# Bessel-zero condition for modulated dressed spins: notes in the margin

**The line being annotated.** "A global resonant drive with Rabi envelope $\Omega(t)=A\cos(2\pi t/T)$ removes static detuning to first order over each period $T$ when $J_0(AT/2\pi)=0$. The smallest amplitude that does so has $AT/2\pi=$ 2.405." The comments below supply the steps between the Hamiltonian and this line, then find the order of the error that is left.

## On the starting point

**"Take the donors as driven two-level systems."** The model is an array of $^{31}$P donor electron spins in silicon. Four premises define it:

1. Donor $k$ has a constant resonance angular frequency $\omega_k$. Its nuclear spin stays in one state, and the hyperfine shift from that state is part of $\omega_k$.
2. The donors do not interact with each other, and relaxation is left out.
3. All donors feel the same drive, with carrier $\omega_d$ at the centre of the spread of the $\omega_k$.
4. The carrier is fast: $\omega_d\gg A,\ 2\pi/T,\ |\omega_k-\omega_d|$.

The laboratory Hamiltonian of one donor is

$$\frac{H_{\rm lab}}{\hbar}=\frac{\omega_k}{2}\sigma_z+\Omega(t)\cos(\omega_d t)\,\sigma_x .$$

**"In the rotating frame."** Write $\sigma_x=\sigma_++\sigma_-$. In the frame that turns at $\omega_d$, $\sigma_\pm$ becomes $\sigma_\pm e^{\pm i\omega_d t}$. Multiplied by $\cos(\omega_d t)=\tfrac12(e^{i\omega_d t}+e^{-i\omega_d t})$, each gives one part without carrier oscillation and one part at $2\omega_d$. By premise 4 the second part is dropped (the rotating-wave approximation). With $\delta=\omega_k-\omega_d$,

$$\frac{H(t)}{\hbar}=\frac{\Omega(t)}{2}\sigma_x+\frac{\delta}{2}\sigma_z,\qquad \Omega(t)=A\cos\omega t,\qquad \omega=\frac{2\pi}{T}.$$

**"Rabi envelope $A$."** Here $A$ is an angular frequency: a constant envelope $A$ turns a resonant spin by the angle $At$. The peak Rabi frequency in cycles per second is $A/2\pi$.

**"Cosine envelope."** The envelope changes sign. Since $-\cos(\omega_d t)=\cos(\omega_d t+\pi)$, its negative half is produced by a carrier phase shift of $\pi$. A drive that follows $|\cos\omega t|$ at fixed phase is a different Hamiltonian, and the derivation below does not apply to it.

## On the change of frame

**"Remove the drive."** For $\delta=0$ the Hamiltonians at different times are all multiples of $\sigma_x$. They commute, so no time ordering is needed, and the propagator is

$$R(t)=e^{-i\theta(t)\sigma_x/2},\qquad \theta(t)=\int_0^t\Omega(t')\,dt'=x\sin\omega t,\qquad x=\frac{A}{\omega}=\frac{AT}{2\pi}.$$

The argument of the Bessel function is therefore the largest angle by which the drive turns a resonant spin away from its starting point. Because $\theta(T)=0$, $R(T)=1$.

**"The detuning becomes time dependent."** Write the full propagator as $U(t)=R(t)\,V(t)$. Inserting this into $i\dot U=(H/\hbar)U$ cancels the drive term and leaves

$$i\dot V=\frac{\delta}{2}M(t)V,\qquad M(t)=R^\dagger(t)\,\sigma_z R(t).$$

Since $\sigma_z\sigma_x=-\sigma_x\sigma_z$, moving $\sigma_z$ to the right through $R$ reverses the sign of the exponent:

$$M=e^{i\theta\sigma_x/2}\sigma_z e^{-i\theta\sigma_x/2}=e^{i\theta\sigma_x}\sigma_z=\cos\theta\,\sigma_z+i\sin\theta\,\sigma_x\sigma_z .$$

With $\sigma_x\sigma_z=-i\sigma_y$ this is

$$M(t)=\cos\theta(t)\,\sigma_z+\sin\theta(t)\,\sigma_y .$$

The detuning axis swings back and forth in the $yz$ plane. At $t=T$ the two frames coincide, so $U(T)=V(T)$.

**"To first order."** Integrating the equation for $V$ repeatedly gives the Dyson series

$$U(T)=1-\frac{i\delta}{2}\int_0^T M(t)\,dt+\rho .$$

Each $M(t)$ is unitary and has norm 1. The term with $n$ factors of $M$ is integrated over ordered times, a region of volume $T^n/n!$. Hence

$$\|\rho\|\le\sum_{n\ge2}\frac{(|\delta|T/2)^n}{n!}=e^{|\delta|T/2}-1-\frac{|\delta|T}{2},$$

which is of order $\delta^2$. "To first order" thus means first order in the small angle $\delta T$. The drive amplitude has not been expanded.

## On the appearance of $J_0$

**"The integral is a Bessel function."** Two averages are needed. The sine average vanishes: a shift by half a period takes $\sin\omega t$ to $-\sin\omega t$, so $\sin(x\sin\omega t)$ changes sign and the two halves of the period cancel.

For the cosine average, expand in powers of $x$. With $u=\omega t$,

$$\sin^{2m}u=\frac{(e^{iu}-e^{-iu})^{2m}}{(2i)^{2m}} .$$

The average over a period keeps the term free of $u$. Its coefficient in the numerator is $(-1)^m\binom{2m}{m}$, and the denominator is $(-1)^m4^m$. So $\langle\sin^{2m}u\rangle=\binom{2m}{m}/4^m$, and

$$\frac1T\int_0^T\cos(x\sin\omega t)\,dt=\sum_{m=0}^\infty\frac{(-1)^m x^{2m}}{(2m)!}\,\frac{(2m)!}{4^m(m!)^2}=\sum_{m=0}^\infty\frac{(-1)^m}{(m!)^2}\left(\frac x2\right)^{2m}=J_0(x).$$

The series converges uniformly in $t$, which allows the term-by-term average. The result is

$$\boxed{\,U(T)=1-\frac{i}{2}\,\delta T\,J_0\!\left(\frac{AT}{2\pi}\right)\sigma_z+O(\delta^2)\,}$$

The first-order term vanishes for every $\delta$ at once if and only if $J_0(AT/2\pi)=0$. This is why one global amplitude serves donors with different resonance frequencies.

**"First met at."** With $y=x^2/4$ the series reads $J_0=1-y+\dfrac{y^2}{4}-\dfrac{y^3}{36}+\dfrac{y^4}{576}-\dots$, and

$$-\frac{dJ_0}{dy}=1-\frac y2+\frac{y^2}{12}-\dots=\sum_{m=0}^\infty\frac{(-1)^m y^m}{m!\,(m+1)!}.$$

For $0<y<2$ the terms of this second series alternate and decrease, since successive terms have the ratio $y/[(m+1)(m+2)]<1$. Its sum therefore exceeds $1-y/2>0$, and $J_0$ falls steadily on this interval. It starts at 1. At $y=2$ the first three terms add to zero, and the next two give the upper bound $-\tfrac{8}{36}+\tfrac{16}{576}=-\tfrac{7}{36}$. So there is one zero with $0<x<2\sqrt2$, and it is the first. Solving $J_0(x)=0$ there gives $x_1=$ 2.4048, or

$$A=\frac{2\pi x_1}{T}.$$

**"Over each period."** The period need not begin at a crest of the envelope. If it begins at $t_0$, the drive angle counted from there is $x(\sin\omega t-\sin\omega t_0)$, and

$$\frac1T\int_{t_0}^{t_0+T}e^{ix(\sin\omega t-\sin\omega t_0)}\,dt=e^{-ix\sin\omega t_0}J_0(x).$$

The real part multiplies $\sigma_z$ and the imaginary part multiplies $\sigma_y$. Both vanish at a zero of $J_0$, so the condition does not depend on $t_0$. The interval must still be a whole number of periods for this average to apply.

## On what is left

**"Why not a constant envelope?"** A constant envelope $A_c=2\pi/T$ also averages the detuning to zero at first order, because $\int_0^T e^{iA_ct}dt=0$. The second order tells the two apart. With constant drive the spin turns in time $T$ by $T\sqrt{A_c^2+\delta^2}$. Define $d=\delta/\omega=\delta T/2\pi$. The excess over a full turn is

$$\Phi_c=2\pi\left(\sqrt{1+d^2}-1\right)=\pi d^2+O(d^4),$$

so a quadratic error remains. The next two comments show that the modulated drive has none at a zero of $J_0$.

**"The exact angle per period."** Let $|s_n\rangle$ be spin up for even $n$ and spin down for odd $n$. Try

$$\psi(t)=e^{-iq\omega t}\sum_n c_n e^{in\omega t}|s_n\rangle .$$

The factor $\cos\omega t$ changes $n$ by $\pm1$ and $\sigma_x$ flips the spin, so the form is preserved. The Schrödinger equation, divided by $\omega$, becomes

$$q\,c_n=n\,c_n+\frac x4\,(c_{n-1}+c_{n+1})+\frac d2(-1)^n c_n .$$

For $d=0$, put $F(u)=\sum_n c_ne^{inu}$. Then $-iF'=(q-\tfrac x2\cos u)F$, which gives $F=e^{i(qu-\frac x2\sin u)}$. This is periodic only for integer $q$, so the eigenvalues are the integers, each simple. The term in $d$ has norm $|d|/2$. For $|d|<1$ one eigenvalue $q(d)$ therefore stays within $|d|/2$ of zero and apart from the others, and as an isolated simple eigenvalue it is analytic in $d$.

Its solution obeys $\psi(T)=e^{-2\pi iq}\psi(0)$. Here $\psi(0)\neq0$, since a solution that vanishes at one time vanishes at all times. $H$ is traceless, so $\det U(T)=1$ and the other eigenvalue of $U(T)$ is $e^{2\pi iq}$. The period as a whole is a rotation by the angle

$$\Phi=4\pi|q(d)| .$$

**"No second-order term."** Put $b_n=(-1)^nc_{-n}$. Taking the equation at $-n$ and multiplying by $-(-1)^n$ gives

$$-q\,b_n=n\,b_n+\frac x4(b_{n-1}+b_{n+1})-\frac d2(-1)^nb_n .$$

This is the same equation with $d\to-d$ and $q\to-q$. Hence $q(-d)=-q(d)$, and the expansion of $q$ holds odd powers alone. Comparison with the boxed result fixes the size of the linear term as $|d\,J_0(x)|/2$. At a zero of $J_0$ it is gone, and

$$q=O(\delta^3),\qquad \|U(T)-1\|=2|\sin\pi q|=O(\delta^3).$$

The norm covers all components of the error, whatever the initial spin state.

**"Set the amplitude."** Since $J_0'=-J_1$, a relative amplitude error $\eta$ restores a linear term. Near $x_1$,

$$J_0\big(x_1(1+\eta)\big)=-x_1J_1(x_1)\,\eta+O(\eta^2),$$

$$\Phi_\eta=|\delta|T\,x_1J_1(x_1)\,|\eta| ,$$

where $\Phi_\eta$ is the angle to first order in both $\delta$ and $\eta$. The numerical factor $x_1J_1(x_1)$ is 1.25.

## A worked array

**"Put in numbers."** Take a model $^{31}$P array with an assumed modulation period $T=$ 5 µs. Three of its donors have assumed detunings $\delta/2\pi$ of 5, 10 and 20 kHz, the last being the edge of the spread. The condition sets the peak Rabi frequency,

$$\frac{A}{2\pi}=\frac{x_1}{T},$$

at 481 kHz for the whole array.

The table lists the unwanted rotation per period in radians: $|\delta|T$ without drive, $\Phi_c$ for the constant envelope $A_c=2\pi/T$, and $\Phi$ for the modulated drive. The values of $\Phi$ come from the equation for $c_n$, cut off at $|n|\le12$. For the edge donor, extending the cutoff to $|n|\le16$ changes $\Phi$ by less than one part in a million.

| $\delta/2\pi$ (kHz) | no drive (rad) | constant envelope (rad) | modulated envelope (rad) |
|---|---|---|---|
| 5 | 0.157 | 0.00196 | 1.48 × 10⁻⁵ |
| 10 | 0.314 | 0.00785 | 1.19 × 10⁻⁴ |
| 20 | 0.628 | 0.0313 | 9.47 × 10⁻⁴ |

From the second row to the third the detuning doubles. The constant-envelope error grows by a factor of 3.99 and the modulated one by 7.99, in line with the quadratic and cubic laws.

The modulated envelope leaves a smaller unwanted rotation than the constant envelope or no drive at every detuning plotted, here for $T=$ 5 µs and with the modulated amplitude held at the first Bessel zero. The plotted range extends past the edge of the array's spread on the right. Towards small detuning the modulated curve falls most steeply, by about three decades per decade of $\delta$, against two for the constant envelope and one without drive.

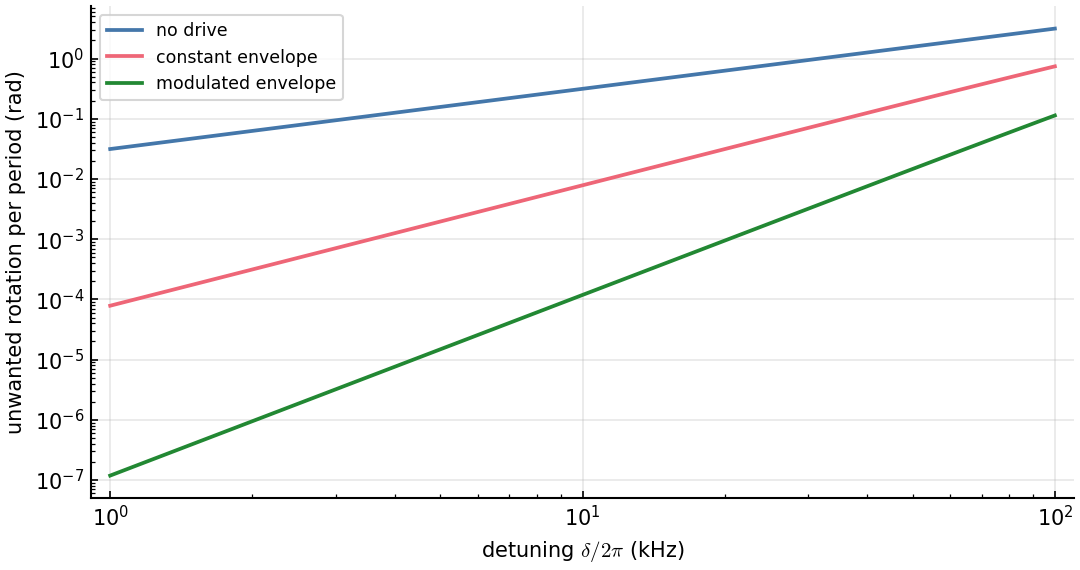

**"Hold the spins for many periods."** Each period repeats the same rotation about the same axis, so after $N$ periods the angle is $N\Phi$. For $N=$ 100, a hold of 500 µs, the edge donor has turned by 0.0947 rad. A rotation by an angle $\alpha\le\pi$ returns a spin state to itself with probability at least $\cos^2(\alpha/2)$, the minimum belonging to states perpendicular to the axis. The largest error probability of the edge donor is thus $\sin^2(N\Phi/2)=$ 0.00224.

**"Check the amplitude tolerance."** With an assumed amplitude error of 1 %, the restored linear term for the edge donor is $\Phi_\eta=$ 0.00784 rad per period. This is larger than the cubic remainder in the last row of the table, so in this model an error of that size in $A$ governs the hold at the edge of the spread.